# Reading two permittivities from the shape of a curve

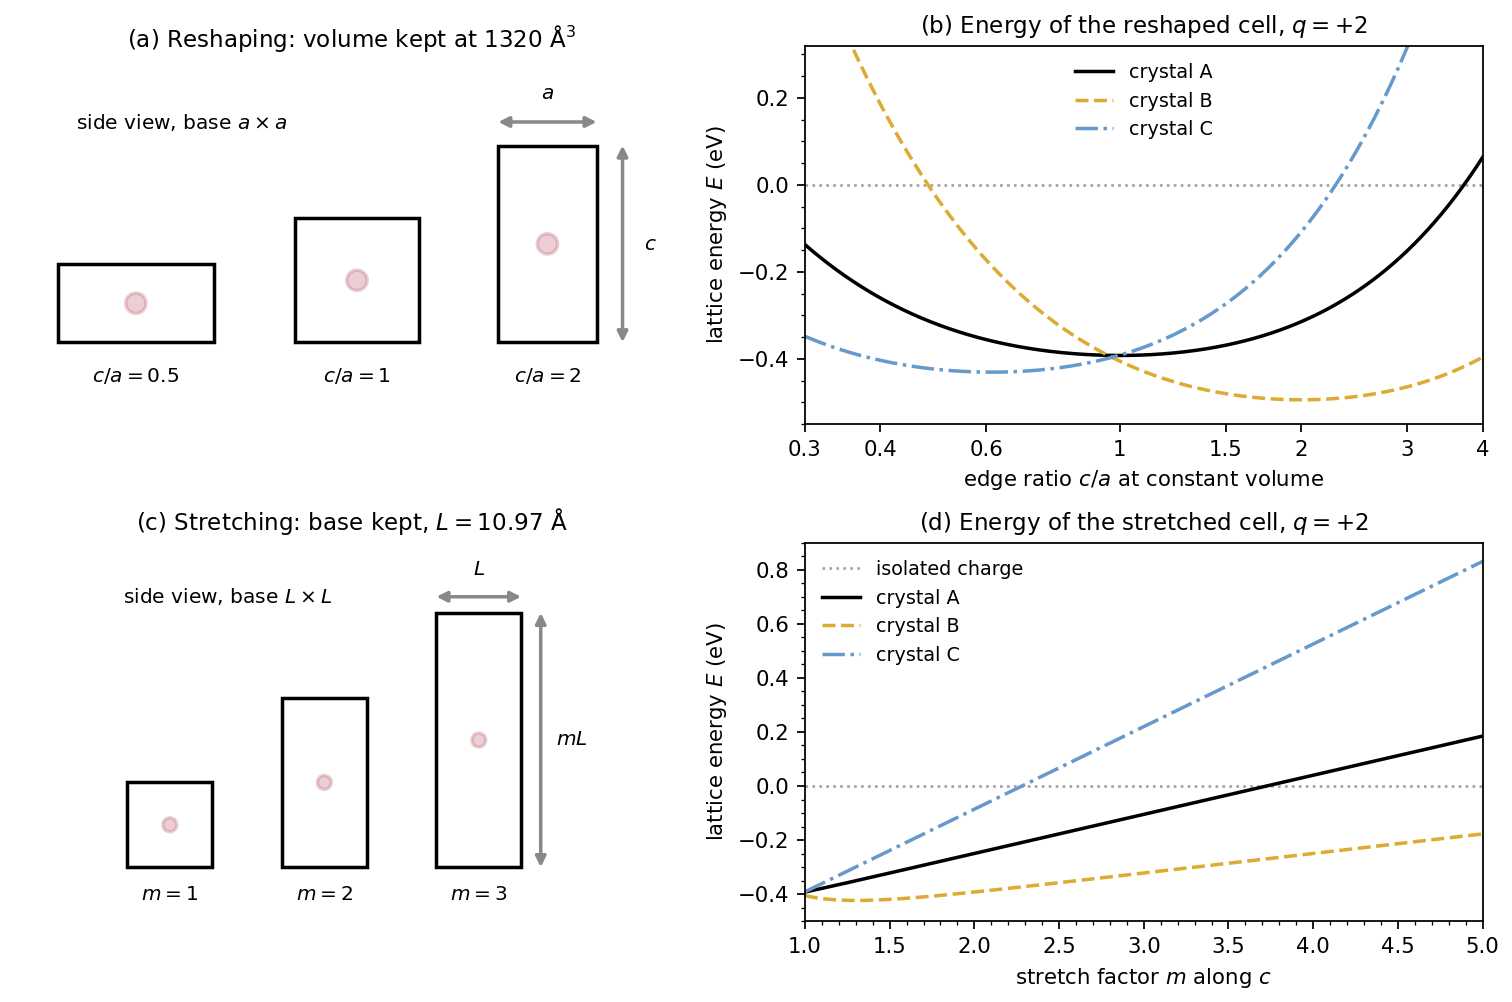

A charge of $+2e$ sits in a box that repeats in all directions, with a uniform background that keeps each box neutral. The energy $E$ is what the repeated images and the background add to the energy of a single isolated charge. It was calculated by summing over the lattice for three model crystals, each a uniform dielectric. Each has one relative permittivity along $c$, called $\varepsilon_c$, and another, $\varepsilon_a$, along both edges of the square base. Neither is printed in the figure, but both can be recovered from it.

## Readings from panel (d)

By $m=2$ all three lines look straight. Their heights can be read to about 0.01 eV.

| Crystal | $E$ at $m=2$ (eV) | $E$ at $m=5$ (eV) | Rise (eV) | $\varepsilon_c$ |
|---|---|---|---|---|
| A | −0.25 | 0.18 | 0.43 | 19 |
| B | −0.39 | −0.18 | 0.21 | 39 |
| C | −0.09 | 0.83 | 0.92 | 9 |

The last column follows from the slope. In a tall box, the charges form layers separated by thick slabs of background. Pulling the layers apart raises the average potential on each layer in proportion to their spacing. The layer-averaged field points along $c$, so only $\varepsilon_c$ screens it:

$$\frac{\Delta E}{\Delta m}=\frac{kq^2}{2}\,\frac{\pi}{3L\varepsilon_c}=\frac{2.75\ \text{eV}}{\varepsilon_c}$$

Here $q=2$, $L=10.97$ Å and $k=e^2/4\pi\epsilon_0=14.40$ eV Å. For B, the slope is $0.21/3=0.07$ eV, which gives $\varepsilon_c\approx39$. An error of 0.02 eV in the rise would move this by about 4, so the gentlest slope gives the least certain permittivity.

## The other permittivity, from panel (b)

Along each axis, the electrostatics depends on length divided by the square root of the permittivity. A box therefore acts as a cube when $c/\sqrt{\varepsilon_c}=a/\sqrt{\varepsilon_a}$. At fixed volume, this is where each curve has its minimum, so

$$\varepsilon_a=\frac{\varepsilon_c}{(c/a)_{\min}^2}$$

The black curve is lowest at $c/a=1$, so A has the same permittivity, 19, in every direction. The dashed curve is lowest at 2, which gives B an $\varepsilon_a$ of $39/4\approx10$.

Crystal C is left for you. Its minimum is flat, so find the two places where the dash-dotted curve passes through −0.4 eV, multiply their $c/a$ values and take the square root. On a logarithmic axis this is the midpoint, and so close to the bottom the curve is nearly symmetric about it. Put the result into the formula with $\varepsilon_c=9$.

## What the table shows

Now average the permittivity over the three axes, counting $\varepsilon_a$ twice. A gives 19, and B gives $(10+10+39)/3\approx20$. Your value for C should bring its average close to these, within the reading error. The three crystals share nearly the same mean permittivity, although their values along $c$ differ by a factor of about four.

This explains the narrow meeting of the curves at $c/a=1$ in panel (b). A cubic box treats its three axes alike. If one permittivity goes up a little and the others go down so that the mean stays fixed, the first-order changes in energy cancel. The anisotropy here is not small, yet what survives the cancellation is only about 0.01 eV, seen as the slightly lower position of B.

So the energy of the cubic box is a good gauge of the mean permittivity and a poor one of its direction dependence. That has a practical side for anyone correcting a charged-defect calculation. Suppose crystal C were described by the single number 19, which amounts to using the black line in place of the dash-dotted one. In the cube, the substitution would hardly matter. At $m=5$, it would put the energy too low by $0.83-0.18=0.65$ eV.